# Thermally stimulated conductivity: the assumption of low trap occupancy

## Statement

A single electron trap of depth $E$ and density $N_t$ is filled to the density $n_{t0}$ and heated at the constant rate $b$. The free electron density is $n$, and the recombination lifetime $\tau$ is constant. For low occupancy, $n_{t0}\ll N_t$, the curve $n(T)$ is of first order for slow and for fast retrapping. Its frequency factor is

$$s=\frac{N_c v\sigma}{1+r},\qquad r=v\sigma\tau N_t, \tag{1}$$

and its maximum lies at the temperature $T_m$ given by

$$e^{E/kT_m}=\frac{s\,kT_m^2}{bE}. \tag{2}$$

Here $N_c$ is the effective density of states, $v$ the thermal velocity and $\sigma$ the capture cross-section. Slow retrapping is $r\to0$ with $s=N_cv\sigma$. Fast retrapping is $r\to\infty$ with $s=N_c/(N_t\tau)$.

The assumption examined here is $n_{t0}\ll N_t$. Let $f=n_t/N_t$ be the occupancy, $f_0$ its initial value, $f_m$ its value at the maximum, and $a=r/(1+r)$. Without the assumption, (2) is replaced by

$$e^{E/kT_m}=\frac{s\,kT_m^2}{bE\,(1-af_m)^2}. \tag{3}$$

To first order in $f_0$, with $x=E/kT_m$ taken from (2), the maximum shifts by

$$\Delta T_m=-\frac{2af_0e^{-\rho}}{x+2}\,T_m,\qquad \rho=x^2e^{x}\int_x^\infty\frac{e^{-y}}{y^2}\,dy. \tag{4}$$

The correction vanishes for slow retrapping and has its full size, $a=1$, for fast retrapping. The time integral of the free density is $n_{t0}\tau$ at any occupancy.

## Premises

- The quantities $N_c$, $v$, $\sigma$, $\tau$, $b$ and the mobility are constant, so the conductivity has its maximum where $n$ has.
- No other trap exchanges electrons with the band, and free electrons come from the trap alone. A degeneracy factor of the level is absorbed in $N_c$.
- The term $dn/dt$ is dropped against $n/\tau$.
- Emission below the starting temperature is neglected, so integrals over temperature may begin at zero.
- The initial occupancy satisfies $f_0\le 1/2$.

## Where the assumption enters

Detailed balance gives the emission rate $n_tN_cv\sigma e^{-E/kT}$. Retrapping into empty traps has the rate $nv\sigma(N_t-n_t)$. With $dn/dt$ dropped, net emission equals recombination:

$$\frac{n}{\tau}=N_tf\,N_cv\sigma e^{-E/kT}-nv\sigma N_t(1-f). \tag{5}$$

The assumption replaces the factor $1-f$ in the last term by 1. Keeping this factor and solving for $n$ gives a denominator $1+r(1-f)=(1+r)(1-af)$, hence

$$n=N_t\tau s\,e^{-E/kT}\frac{f}{1-af},\qquad \frac{df}{dt}=-\frac{n}{N_t\tau}=-s\,e^{-E/kT}\frac{f}{1-af}. \tag{6}$$

For $af\ll1$ the second equation becomes $df/dt=-s\,e^{-E/kT}f$, which is first-order kinetics. The occupancy enters the denominator in (6) only through the product $af$. Slow retrapping therefore needs no restriction on the filling, whereas fast retrapping needs $f_0\ll1$.

The area follows from $n\,dt=-N_t\tau\,df$. Integration until the trap is empty gives $\int n\,dt=N_tf_0\tau=n_{t0}\tau$, with no use of the assumption.

## Derivation of the correction

**The curve.** Define

$$\theta(T)=\frac{s}{b}\int_0^T e^{-E/kT'}\,dT'.$$

Since $dT=b\,dt$, (6) becomes $(1-af)\,df/f=-d\theta$, and integration gives

$$\ln\frac{f_0}{f}-a(f_0-f)=\theta. \tag{7}$$

At lowest order $f=f_0e^{-\theta}$. Inserting this in the term $a(f_0-f)$ gives the next order,

$$f=f_0e^{-\theta}\left[1-af_0(1-e^{-\theta})\right].$$

The factor $1/(1-af)$ contributes a further $1+af_0e^{-\theta}$. With $n^{(0)}$ the first-order curve for the same $n_{t0}$ and $s$,

$$\frac{n}{n^{(0)}}=1+af_0\left(2e^{-\theta}-1\right). \tag{8}$$

The correction raises the curve at early times, where $\theta<\ln2$, and lowers it afterwards. Because $n^{(0)}dt$ is proportional to $e^{-\theta}d\theta$ and $\int_0^\infty e^{-\theta}(2e^{-\theta}-1)\,d\theta=0$, the area is unchanged, as required.

**The maximum.** The derivative of $\ln[f/(1-af)]$ with respect to $f$ is $1/[f(1-af)]$. From (6),

$$\frac{d\ln n}{dT}=\frac{E}{kT^2}-\frac{s}{b}\,\frac{e^{-E/kT}}{(1-af)^2}. \tag{9}$$

Setting this to zero gives (3). To see that there is one maximum, write $X=E/kT$ and $G=X^2e^X(1-af)^2$. The stationary condition is $G=sE/(kb)$. At any stationary point (6) gives $d\ln G/dX=1+2/X-2af$, which is positive for $f_0\le1/2$. Hence $G$ crosses the constant once. On the cold side $G$ is larger than the constant and $n$ rises with temperature, so the crossing is a maximum.

**Its shift.** The substitution $y=E/kT'$ gives

$$\theta=\frac{sE}{kb}\int_X^\infty\frac{e^{-y}}{y^2}\,dy.$$

At the maximum of the first-order curve $sE/(kb)=x^2e^x$, so $\theta=\rho$ and, at lowest order, $f_m=f_0e^{-\rho}$. The logarithm of (3) reads

$$X+2\ln X=\ln\frac{sE}{kb}-2\ln(1-af_m).$$

Expanding about $x$ gives $\Delta x\,(1+2/x)=2af_0e^{-\rho}$. With $\Delta T_m/T_m=-\Delta x/x$ this is (4). Filled traps cannot recapture, so release is faster and the maximum comes at a lower temperature.

**Bounds on $\rho$.** Replacing $1/y^2$ by $1/x^2$ in the integral gives $\rho<1$. One integration by parts, followed by replacing $1/y^3$ by $1/x^3$, gives $\rho>1-2/x$. The factor $2e^{-\rho}$ therefore exceeds $2/e$, which is 0.736, and approaches it for large $x$.

**The height.** At a stationary point a first-order shift in temperature alters $n$ in second order. By (8) the relative change in height is thus $af_0(2e^{-\rho}-1)$. It is negative whenever $\rho>\ln2$, which the lower bound guarantees for $x$ above 6.52.

## Consequences for the evaluated trap parameters

Suppose (2) is applied to a maximum that obeys (3).

**Known depth.** Equation (2) returns an apparent frequency factor $s_{app}=s/(1-af_m)^2$. In the fast limit, with $N_c$ and $\tau$ known, the apparent trap density is $N_t(1-f_m)^2$. Its relative shortfall is $1-s/s_{app}$, to first order $2f_0e^{-\rho}$.

**Known frequency factor.** For fixed $T_m$, (2) reads $X+\ln X=\ln(sT_m/b)$, while (3) has the additional term $-2\ln(1-af_m)$ on the right. The apparent depth is therefore too small:

$$E_{app}-E=-2af_0e^{-\rho}\,\frac{x}{x+1}\,kT_m. \tag{10}$$

Relative to $E$, this error is smaller than the first-order error $2af_0e^{-\rho}$ of the frequency factor by the factor $1/(x+1)$.

## Size in a model CdZnTe crystal

The crystal is a model, and its material parameters are assumed: $N_c$ = 10¹⁸ cm⁻³, $N_t$ = 10¹⁵ cm⁻³, $\tau$ = 10⁻⁶ s, $v$ = 2 × 10⁷ cm/s and $E$ = 0.25 eV. The ramp starts at 80 K and runs at 0.2 K/s.

**Trap A, fast retrapping.** An assumed cross-section of 10⁻¹³ cm² gives $r$ = 2000 and $s$ = 1.00 × 10⁹ s⁻¹. Equation (2) puts the maximum at 121 K, with $x$ = 24.0 and $e^{-\rho}$ = 0.396.

Two premises can be checked here. The value of $\theta$ accumulated below the starting temperature would be 1.86 × 10⁻⁶. Up to the maximum, (9) bounds $\tau\,d\ln n/dt$ by $\tau bE/(kT^2)$, which is at most 9.07 × 10⁻⁸ on the ramp.

With increasing initial occupancy the curve of trap A rises earlier, and its maximum becomes lower and moves to lower temperature, away from the value given by (2). Plotted is $n/(n_{t0}\tau)$ from (6) and (7) for the assumed initial occupancies $f_0$ = 0.2 and 0.5, together with the first-order curve. The trap parameters and the heating rate of 0.2 K/s are the same for all curves.

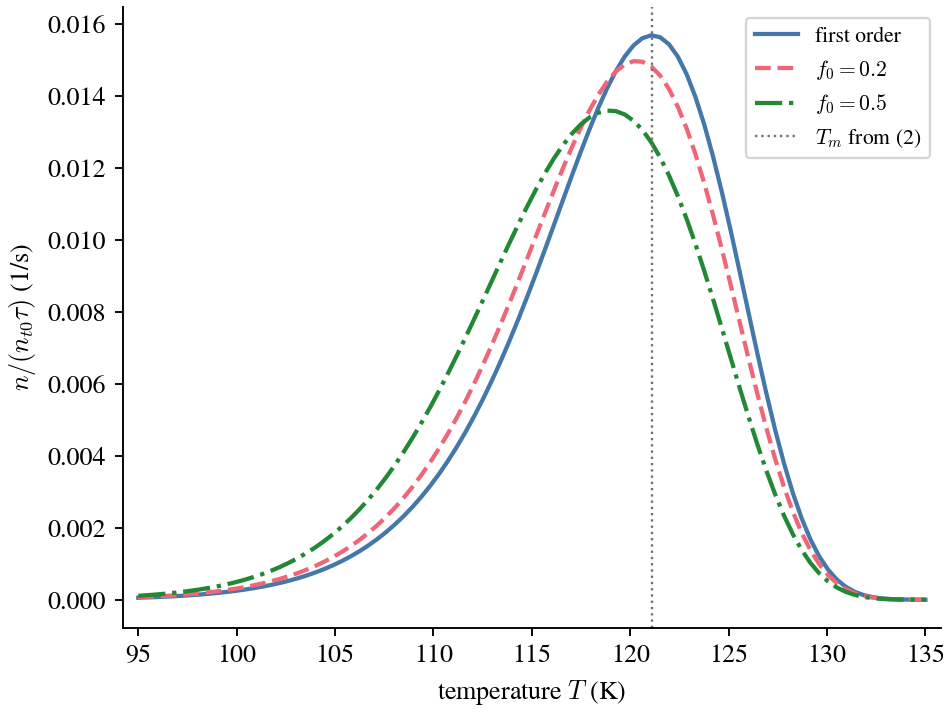

The table compares the first-order expressions with the solution of (3) and (7) together, called full, for three assumed initial occupancies.

| $f_0$ | $\Delta T_m$, first order (K) | $\Delta T_m$, full (K) | $1-s/s_{app}$, first order (%) | $1-s/s_{app}$, full (%) | $E_{app}-E$, first order (meV) | $E_{app}-E$, full (meV) |
|---|---|---|---|---|---|---|
| 0.05 | −0.185 | −0.188 | 3.96 | 3.95 | −0.397 | −0.403 |
| 0.2 | −0.739 | −0.786 | 15.8 | 15.6 | −1.59 | −1.69 |
| 0.5 | −1.85 | −2.16 | 39.6 | 37.5 | −3.97 | −4.63 |

At the middle occupancy the full shift differs from the first-order shift by less than a tenth of itself, and at the highest by less than a fifth. At the middle occupancy the error in the depth is below one percent of $E$, whereas the shortfall in the trap density exceeds ten percent. The assumption thus matters more for a trap density obtained from (2) than for a depth obtained from it.

Solving the first-order shortfall for $f_0$ gives a filling criterion. To keep the shortfall below 5 %, the initial occupancy of trap A must stay below 0.0631.

**Trap B, slow retrapping.** With an assumed cross-section of 10⁻¹⁸ cm² and all other parameters unchanged, $r$ = 0.0200 and $a$ = 0.0196. The maximum given by (2) lies at 143 K. For $f_0$ = 0.2 the first-order shift is −0.0201 K, less than a twentieth of that for trap A at the same filling. The small value of $a$ suppresses the correction, although the trap is equally full.